# Direct flux of SiH₂ at the floor centre of a trench and a round hole

## Problem

An isolation trench with vertical walls and a flat floor is cut into a flat wafer. Its width is $w$ = 100 nm and its depth is $d$ = 200 nm, so its aspect ratio is $\Lambda=d/w$ = 2. A round hole in the same wafer has the diameter $w$ and the depth $d$, so its aspect ratio, depth over diameter, is the same. SiH₂ radicals of mass $m$ = 30.1 amu arrive from a gas of temperature $T$ = 500 K and radical density $n$ = 10¹¹ cm⁻³. The model has four premises.

1. The radicals that cross the plane of the wafer top downward form the downward half of an isotropic Maxwell distribution with parameters $n$ and $T$, the same at each point of that plane.
2. Inside a feature they fly in straight lines, without collisions or forces.
3. The surface is held fixed while the steady flux is computed.
4. Each radical that hits the surface sticks with probability $s$ and then adds one silicon atom to a film at the point of impact. Otherwise it is re-emitted from that point with a cosine distribution about the normal.

The film has an assumed silicon density $N$ = 5 × 10²² cm⁻³. The sticking probability is assumed to be $s=1$, which means no re-emission, except in part (d), where it is assumed to be $s$ = 0.95. Results that contain $N$ or depend on $s$ belong to this model.

**(a)** Find the flux on the open surface and the growth speed there.

**(b)** Find the flux and the growth speed at the floor centre of the infinitely long trench and of the hole. Bound the change when the trench has the finite length $L$ = 2000 nm.

**(c)** Find the flux along the floor and walls of the infinite trench, and check that all entering radicals are accounted for.

**(d)** Bound the flux at the trench floor centre for $s$ = 0.95.

**(e)** A two-dimensional Monte Carlo calculation counts hits in a central floor bin of width $b$ = 10 nm. Find its launch law, the bias due to the bin, and the number of rays for a relative standard deviation $\varepsilon$ = 1 %.

## Solution

The coordinate $x$ runs across the trench from its centre line, $y$ runs along it, and $z$ is the depth below the wafer top. The half-width is $a=w/2$. A flux $\Gamma$ counts arrivals per unit surface area and time. The *direct* flux counts radicals that have not hit a surface before, and $f$ is the direct flux divided by the flux $\Gamma_0$ on the open surface.

### (a) The open surface

**At "isotropic": where the cosine comes from.** The number of radicals per unit volume and unit volume of velocity space is

$$F(v)=n\left(\frac{m}{2\pi k_BT}\right)^{3/2}\exp\left(-\frac{mv^2}{2k_BT}\right),$$

which contains no direction. Take radicals of speed $v$ that fly at the angle $\theta$ to the downward vertical. Those that hit a horizontal area $dS$ in the time $dt$ fill a slanted cylinder of volume $v\cos\theta\,dt\,dS$. The velocity element is $v^2\,dv\,d\Omega$, so integration over the speed gives the flux from the solid angle $d\Omega$:

$$d\Gamma=I\cos\theta\,d\Omega,\qquad I=\int_0^\infty F(v)\,v^3\,dv=\frac{n\bar v}{4\pi},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}}. \tag{1}$$

The intensity $I$ is the same for all downward directions, and the cosine belongs to the receiving surface. Over the hemisphere $\int\cos\theta\,d\Omega=\pi$, so

$$\Gamma_0=\pi I=\frac{n\bar v}{4}. \tag{2}$$

**At $n\bar v/4$: which density is meant.** For $s=1$ nothing flies upward from the wafer. The density of radicals in the plane of the wafer top is then that of the downward half alone, $n/2$. The $n$ in (2) is the parameter of the full Maxwell distribution, and inserting the local density in its place would halve the flux.

**The numbers.** With $k_BT$ = 6.90 × 10⁻²¹ J and $m$ = 5.00 × 10⁻²⁶ kg, the mean speed is $\bar v$ = 593 m/s. Then

$\Gamma_0$ = ¼ × 10¹¹ cm⁻³ × 5.93 × 10⁴ cm/s = 1.48 × 10¹⁵ cm⁻² s⁻¹.

Each radical that sticks adds the volume $1/N$, so the surface advances along its normal at the speed $V=s\Gamma/N$. On the open surface

$V_0$ = (1.48 × 10¹⁵ cm⁻² s⁻¹)/(5 × 10²² cm⁻³) = 2.97 × 10⁻⁸ cm/s = 0.297 nm/s.

### (b) The floor centre

**At "the floor sees the gas": why the intensity is undiminished.** By Liouville's theorem, $F$ is constant along a path without collisions. Follow a ray backward from a surface point P. If it leaves through the mouth of the feature, it carries the intensity $I$ of (1). If it ends on a wall or on the floor, it carries nothing, since those surfaces emit nothing at $s=1$. Dividing by (2) gives

$$f(\mathrm P)=\frac1\pi\int_{\text{open}}\cos\theta_{\mathrm P}\,d\Omega, \tag{3}$$

where $\theta_{\mathrm P}$ is the angle between the backward ray and the normal that points into the gas. On the floor $\theta_{\mathrm P}=\theta$. The density, temperature and mass have cancelled. What remains is built from angles, so it is unchanged when all lengths of the feature are scaled by one factor.

**At the same step: where the inverse square of the distance is.** An element $dx\,dy$ of the mouth lies at the distance $r=\sqrt{x^2+y^2+d^2}$ from the floor centre. It subtends $d\Omega=\cos\theta\,dx\,dy/r^2$, with $\cos\theta=d/r$. For the floor centre, (3) therefore reads

$$f=\frac1\pi\iint_{\text{mouth}}\frac{d^2}{(x^2+y^2+d^2)^2}\,dx\,dy. \tag{4}$$

The factor $1/r^2$ is already part of the solid angle, and no further attenuation with distance is to be applied to (3).

**At the hole: radius and diameter.** From the floor centre, the open directions fill a cone about the vertical. Its half-angle $\theta_0$ is set by the radius, while $\Lambda$ is defined with the diameter:

$$\tan\theta_0=\frac{a}{d}=\frac1{2\Lambda},\qquad \sin\theta_0=\frac1{\sqrt{1+4\Lambda^2}}. \tag{5}$$

With $d\Omega=\sin\theta\,d\theta\,d\chi$, the azimuth $\chi$ contributes $2\pi$, and (3) gives

$$\boxed{f_H=2\int_0^{\theta_0}\cos\theta\sin\theta\,d\theta=\sin^2\theta_0=\frac1{1+4\Lambda^2}} \tag{6}$$

The cone occupies the fraction $1-\cos\theta_0$ of the hemisphere. The flux ratio is larger than this fraction by the factor $1+\cos\theta_0$, because the open directions are those with the largest cosine.

**At the trench: what becomes of motion along $y$.** Write the unit vector of flight as

$$\mathbf u=(\cos\psi\sin\varphi,\ \sin\psi,\ \cos\psi\cos\varphi).$$

Here $\psi$ is the angle out of the cross-section plane, and $\varphi$ is the angle between the vertical and the projection of $\mathbf u$ onto that plane. Both run from $-\pi/2$ to $\pi/2$. In these angles $d\Omega=\cos\psi\,d\psi\,d\varphi$ and $\cos\theta=\cos\psi\cos\varphi$. In an infinite trench, whether a ray meets a wall is decided by its projection, whatever the value of $\psi$. If the open directions lie between $\varphi_1$ and $\varphi_2$, the integral (3) factorises:

$$f=\frac1\pi\int_{-\pi/2}^{\pi/2}\cos^2\psi\,d\psi\int_{\varphi_1}^{\varphi_2}\cos\varphi\,d\varphi=\frac12\left(\sin\varphi_2-\sin\varphi_1\right). \tag{7}$$

The motion along the trench has supplied the constant $\pi/2$, and each projected direction is left with the weight $\tfrac12\cos\varphi\,d\varphi$. A rotation about the $y$ axis leaves this argument unchanged, so (7) holds on the walls too, with $\varphi$ measured from the wall normal.

At the floor centre the two rims lie at $\varphi=\pm\theta_0$, with the angle $\theta_0$ of (5). Hence

$$\boxed{f_T=\sin\theta_0=\frac1{\sqrt{1+4\Lambda^2}}} \tag{8}$$

**At the two results: why one is the square of the other.** The horizontal components of $\mathbf u$ are $u_x=\sin\theta\cos\chi$ and $u_y=\sin\theta\sin\chi$. Their Jacobian gives $du_x\,du_y=\cos\theta\,d\Omega$. The flux on a horizontal surface is thus spread uniformly over the unit disc of $(u_x,u_y)$, and $f$ is the fraction of that disc which is open.

For the hole the open part is a disc of radius $\sin\theta_0$. For the trench the condition is $|u_x|\le u_z\tan\theta_0$. Squaring it and inserting $u_z^2=1-u_x^2-u_y^2$ gives

$$\frac{u_x^2}{\sin^2\theta_0}+u_y^2\le1,$$

an ellipse with semi-axes $\sin\theta_0$ and 1. The trench shrinks one axis of the unit disc by the factor $\sin\theta_0$, and the hole shrinks both. At equal aspect ratio, therefore, $f_H=f_T^2$. For $\Lambda\to\infty$ the two ratios fall as $1/(2\Lambda)$ and $1/(4\Lambda^2)$.

How deep must a feature be for these limiting laws to hold? The plot shows $f_T$ from (8) and $f_H$ from (6) against $\Lambda$ on logarithmic axes, where the two laws are straight lines of slope $-1$ and $-2$. Both curves bend away from the lines toward 1 for shallow features, but at the marked $\Lambda$ = 2 the laws are already too high by only 3.1 % for the trench and 6.25 % for the hole.

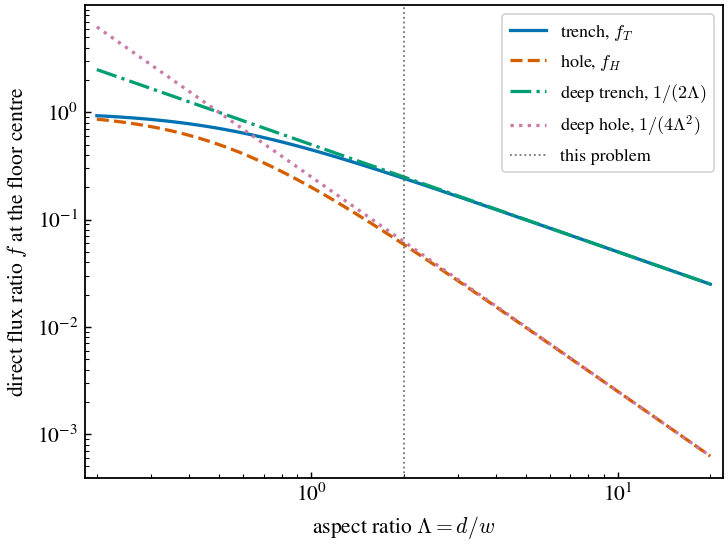

**The numbers.** For $\Lambda$ = 2 the half-angle is $\theta_0$ = 14.0° and $1+4\Lambda^2$ = 17. Multiplying $\Gamma_0$ and $V_0$ by (8) and (6) gives the following values.

| Place | $f$ | Flux (cm⁻² s⁻¹) | Growth speed (nm/s) |
|---|---|---|---|
| Open surface | 1 | 1.48 × 10¹⁵ | 0.297 |
| Trench, floor centre | 0.243 | 3.60 × 10¹⁴ | 0.0719 |
| Hole, floor centre | 0.0588 | 8.72 × 10¹³ | 0.0174 |

The floor centre of the trench receives 4.12 times the flux at the floor centre of the hole, although the two features have the same cross-section through their centres.

**At "infinite": how long the trench has to be.** Vertical end walls at $y=\pm L/2$ remove the region $|y|>L/2$ from the integral (4) and leave the centre value $f_L$. In that region the integrand is smaller than $d^2/y^4$. The two removed ends therefore contribute

$$0<f_T-f_L<\frac{2w}{\pi}\int_{L/2}^\infty\frac{d^2}{y^4}\,dy=\frac{16\,w\,d^2}{3\pi L^3}. \tag{9}$$

With $w$ = 100 nm, $d$ = 200 nm and $L$ = 2000 nm, the lengths cancel and the bound is 8.49 × 10⁻⁴. This is 0.350 % of $f_T$, and it falls by a factor of 8 when the length is doubled.

### (c) The rest of the trench

**At "centre": how the floor varies.** From a floor point $x$ the two rims lie at the horizontal distances $a-x$ and $a+x$, on opposite sides of the normal. Equation (7) gives

$$f(x)=\frac12\left[\frac{a-x}{\sqrt{(a-x)^2+d^2}}+\frac{a+x}{\sqrt{(a+x)^2+d^2}}\right]. \tag{10}$$

At $x=0$ this is (8). At the corners $x=\pm a$ it is $1/(2\sqrt{1+\Lambda^2})$ = 0.224. Each term in the bracket is, up to its sign, the derivative of its own square root. The mean over a central strip of width $b$ is therefore

$$f_b=\frac1b\left[\sqrt{d^2+\frac{(w+b)^2}{4}}-\sqrt{d^2+\frac{(w-b)^2}{4}}\right]. \tag{11}$$

For $b=w$ this is the mean over the whole floor, $\bar f=\sqrt{1+\Lambda^2}-\Lambda$ = 0.236. The floor and the mouth have the same width, so $\bar f$ is also the probability that an entering radical reaches the floor. It is smaller than the centre value $f_T$ = 0.243.

**At "no re-emission": where the other radicals go.** A wall point at the depth $z$ has a horizontal normal. Its open directions run from the opposite rim, where $\sin\varphi_1=z/\sqrt{z^2+w^2}$, to the vertical, where $\sin\varphi_2=1$. By (7), its direct flux divided by $\Gamma_0$ is

$$g(z)=\frac12\left(1-\frac{z}{\sqrt{z^2+w^2}}\right). \tag{12}$$

This falls from $\tfrac12$ at the rim to 0.0528 at the foot of the wall. Per unit length of trench, and in units of $\Gamma_0$, the floor and the two walls together receive

$$w\bar f+2\int_0^d g\,dz=\left(\sqrt{w^2+d^2}-d\right)+\left(d-\sqrt{w^2+d^2}+w\right)=w.$$

The mouth admits the same amount $w$, so the balance closes. The floor takes 23.6 % of the entering radicals and the walls take 76.4 %.

**At the growth speeds: for which profile they hold.** Just below the rim each wall advances at $V_0/2$ = 0.148 nm/s, and at its foot at 0.0157 nm/s. The mouth thus begins to narrow faster than the bottom, and the walls cease to be vertical. The tabulated speeds are those of the starting profile. For a later profile, (3) has to be evaluated with the open directions of that profile.

### (d) Sticking just below unity

**At "near-unit sticking": the equation behind the approximation.** Let $f_{\text{tot}}$ be the total arriving flux divided by $\Gamma_0$. A surface element sends back the flux $(1-s)f_{\text{tot}}\Gamma_0$. With the cosine distribution of premise 4, its intensity is this flux divided by $\pi$, as in (2). The flat wafer top emits upward and sends nothing into the trench. The directions that were blocked in (3) now carry the intensity of the surface point that they meet, so

$$f_{\text{tot}}=f+(1-s)\,Kf_{\text{tot}},\qquad (Kq)(\mathrm P)=\frac12\int_{\text{blocked}}q(\mathrm Q)\cos\varphi\,d\varphi. \tag{13}$$

Here $q$ is any function on the trench surface, Q is the point seen from P at the projected angle $\varphi$, and $f$ stands for (10) on the floor and (12) on the walls.

The weights in $K$ are non-negative and add up to $1-f(\mathrm P)\le1$. Applying $K$ therefore cannot raise the maximum of a non-negative function, and for $s>0$ the iteration of (13) converges:

$$f_{\text{tot}}=f+(1-s)Kf+(1-s)^2K^2f+\dots$$

The term with $K^k$ counts the radicals that arrive after $k$ re-emissions. No term is negative, so (8) is a lower bound on the total flux at the floor centre.

**The first re-emission.** In its blocked directions the floor centre sees the two walls. The wall point at the depth $z$ lies at $\sin\varphi=a/\sqrt{a^2+(d-z)^2}$. Differentiating this converts $\cos\varphi\,d\varphi$ into an element of depth, and the two equal walls cancel the factor $\tfrac12$ in (13). The value of $Kf$ at the centre is then

$$J=\int_0^d g(z)\,\frac{a\,(d-z)}{\left[a^2+(d-z)^2\right]^{3/2}}\,dz. \tag{14}$$

Numerical quadrature for $\Lambda$ = 2 gives the pure number $J$ = 0.102.

**All later re-emissions.** On the walls $g\le\tfrac12$. On the floor, replacing both square roots in (10) by $d$ shows that $f\le1/(2\Lambda)$ = 0.25. The direct flux is thus at most $\tfrac12$ throughout this trench, and so is each $K^kf$. The last application of $K$, at the floor centre, has the total weight $1-f_T$, so there $K^kf\le(1-f_T)/2$ for $k\ge1$. The geometric series $\sum_{k\ge2}(1-s)^k=(1-s)^2/s$ then gives

$$f_T+(1-s)J\ \le\ f_{\text{tot}}\ \le\ f_T+(1-s)J+\frac{(1-s)^2(1-f_T)}{2s}. \tag{15}$$

**The numbers.** For $s$ = 0.95, the total flux ratio lies between 0.2476 and 0.2486, against the direct value 0.2425. Re-emission raises the flux at the floor centre by between 2.1 % and 2.5 %.

The growth speed there is $sf_{\text{tot}}V_0$, which lies between 0.0698 nm/s and 0.0700 nm/s. Both limits are below the 0.0719 nm/s found for $s=1$, so the extra arrivals do not make up for the lower sticking. The open surface slows to $sV_0$ = 0.282 nm/s. The ratio of floor speed to top speed is $f_{\text{tot}}$, and it has risen.

### (e) The Monte Carlo estimate

**At "cosine distribution": which angle is drawn.** Return to $s=1$. By premise 1, the rays start uniformly across the mouth. By (7), their projected angle has the probability density $\tfrac12\cos\varphi$ and the cumulative distribution $(1+\sin\varphi)/2$. Equating the latter to a random number $\xi$, uniform between 0 and 1, gives the launch law

$$\sin\varphi=2\xi-1. \tag{16}$$

**At the same step: what a wrong law produces.** A ray with the angle $\varphi$ reaches the floor centre from the starting point $x=-d\tan\varphi$, which lies within the mouth when $|\varphi|<\theta_0$. For any launch law with uniform starting points, the computed centre ratio therefore tends to the probability of $|\varphi|<\theta_0$ as the rays become many and the bin narrow. For (16) this probability is $\sin\theta_0$, in agreement with (8).

In three dimensions the polar angle has the cumulative distribution $\sin^2\theta$, by the integral in (6), and is drawn from $\sin\theta=\sqrt\xi$. If that angle is given a random sign and used as $\varphi$, the probability becomes $\sin^2\theta_0$. The trench calculation then returns the value for the hole, 0.0588, in place of 0.243. If $\varphi$ is drawn uniformly, it returns $2\theta_0/\pi$ = 0.156. Both wrong laws deposit each ray somewhere in the trench, so both pass the particle balance of part (c). The comparison with (8) detects them.

**At "flux at a point": the bias of the bin.** If $H$ of $M$ independent rays land in the bin, the estimate of the flux ratio is $\hat f=(w/b)\,H/M$. With the law (16), its expectation is the strip mean $f_b$ of (11). Differentiating (10) twice gives $f''(0)=-3d^2f_T/(a^2+d^2)^2$. Since $f(x)$ is even and the mean of $x^2$ over the bin is $b^2/12$, the leading difference between $f_b$ and $f_T$ is $f''(0)\,b^2/24$, or

$$\frac{f_b}{f_T}-1=-\frac{2\Lambda^2}{(1+4\Lambda^2)^2}\left(\frac bw\right)^2+O\!\left(\frac{b^4}{w^4}\right). \tag{17}$$

For $b$ = 10 nm the leading term is −0.0277 %, and the full expression (11) gives −0.0277 %.

**At "number of rays": the statistical error.** Each ray lands in the bin with the probability $p=(b/w)f_b$ = 0.0242. The count $H$ is binomial, with mean $Mp$ and variance $Mp(1-p)$. The relative standard deviation of $\hat f$, and the number of rays needed to reach it, are therefore

$$\varepsilon=\sqrt{\frac{1-p}{Mp}},\qquad M=\frac{1-p}{p\,\varepsilon^2}. \tag{18}$$

For $\varepsilon$ = 1 % this requires $M$ = 4.02 × 10⁵ rays, of which 9760 land in the bin on average. The bias (17) is smaller in magnitude than this statistical error. The calculation then reproduces the direct flux at the trench floor centre, 3.60 × 10¹⁴ cm⁻² s⁻¹, with a standard deviation of 3.6 × 10¹² cm⁻² s⁻¹.